Width of the silicon oxynitride field: the bulk assumption

The result under comment: Si₂N₂O is stable over a width

w₀ = −2ΔGr/(RT) in q = ln(p_O₂^(3/2)/p_N₂),

where ΔGr is the standard Gibbs energy of SiO₂ + Si₃N₄ = 2 Si₂N₂O. At fixed p_N₂ the width in ln p_O₂ is 2w₀/3 = −4ΔGr/(3RT). Pressures are divided by the standard pressure, and the gases are ideal.

▸ At "the standard Gibbs energy of the solids"

Here the assumption enters: each solid carries its bulk Gibbs energy and nothing else. A gate dielectric is a thin layer with two faces, and its free energy has a part that grows with area instead of amount. The comments below keep that part.

Premises: an amorphous layer of uniform phase and fixed composition lies on an inert support. It holds n moles of silicon per area and exchanges oxygen and nitrogen, but no silicon, with its surroundings. Let σ be the excess free energy per area, summed over both faces. It is taken as independent of thickness and of the gas pressures.

▸ At "compare the phases"

The layers share the same silicon, so compare them at equal n. Let g be the bulk Gibbs energy per mole of silicon:

g_S = G(SiO₂), g_N = G(Si₃N₄)/3, g_X = G(Si₂N₂O)/2.

Subtracting the oxygen and nitrogen supplied by the gas gives the potential per area that is least at equilibrium:

Ω_S = n(g_S − μ_O₂) + σ_S
Ω_N = n(g_N − (2/3)μ_N₂) + σ_N
Ω_X = n(g_X − (1/4)μ_O₂ − (1/2)μ_N₂) + σ_X

▸ At "the two boundaries"

Both boundaries depend on the gas through one combination, Y = (3/2)μ_O₂ − μ_N₂, which equals a constant plus RTq at fixed temperature.

Ω_S = Ω_X gives the oxide boundary: Y_up = 2(g_S − g_X) + 2(σ_S − σ_X)/n.
Ω_N = Ω_X gives the nitride boundary: Y_lo = 6(g_X − g_N) + 6(σ_X − σ_N)/n.

The oxynitride has the lowest Ω for Y_lo < Y < Y_up. The factors 2 and 6 differ because, per silicon, the step from oxynitride to oxide exchanges three times as much oxygen and nitrogen as the step from nitride to oxynitride.

▸ At "subtract"

With ΔGr = 4g_X − g_S − 3g_N, the difference Y_up − Y_lo divided by RT is

w = −2ΔGr/(RT) − 8Δσ/(nRT), Δσ = σ_X − (σ_S + 3σ_N)/4.

The second term is the correction. It varies as 1/n, and letting n grow without bound restores w₀.

The weights 1 and 3 are the silicon atoms in SiO₂ and Si₃N₄. If σ_X equals this weighted mean, the width does not change, however large the three energies are. The boundaries themselves can still move, by equal amounts. A constant added to all three σ drops out altogether.

▸ At "the field vanishes if ΔGr is positive"

Let c be the moles of silicon per volume of oxynitride and d the thickness of the oxynitride layer, so that n = cd. For ΔGr ≠ 0,

w = w₀(1 − ℓ/d), ℓ = −4Δσ/(cΔGr).

The sign of ΔGr alone decides the matter for the bulk. For a layer the condition is ΔGr + 4Δσ/(cd) < 0. With ΔGr < 0 and Δσ > 0, the field closes at d = ℓ. With ΔGr > 0 and Δσ < 0, a field opens for d < ℓ, although the bulk has none.

▸ At "how large is it?"

Take a model gate dielectric at 1200 K. The assumed amorphous-phase reaction energy is ΔGr = −10 kJ/mol, the assumed thickness d = 4 nm and the assumed silicon content c = 0.05 mol/cm³. The assumed face energies are σ_S = 0.8, σ_N = 1.6 and σ_X = 1.5 J/m². Then Δσ = 0.100 J/m², and:

bulk width w₀ = 2.00
correction w − w₀ = −0.401
layer width w = 1.60
closing thickness ℓ = 0.800 nm

The faces remove 20 percent of the field. At fixed p_N₂, the ratio of the oxygen pressures at its two edges falls from 3.81 to 2.91. These values belong to the model; reversing the sign of Δσ would widen the field by the same amount in q.

The layer width w is compared with the bulk width w₀ over a range of thickness d, for Δσ = 0.100 J/m² and for the reversed sign, obtained by lowering σ_X to 1.30 J/m². Held fixed are T = 1200 K, ΔGr = −10 kJ/mol, c = 0.05 mol/cm³ and the other two face energies. Both curves approach w₀ as the layer thickens; towards d = ℓ = 0.800 nm the field closes for positive Δσ and grows to twice its bulk width for negative Δσ.

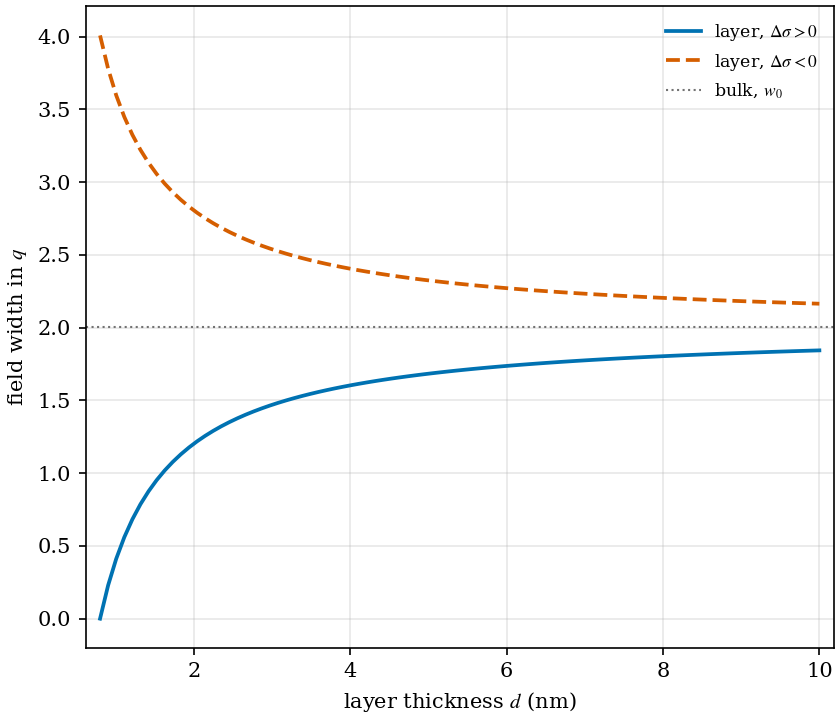

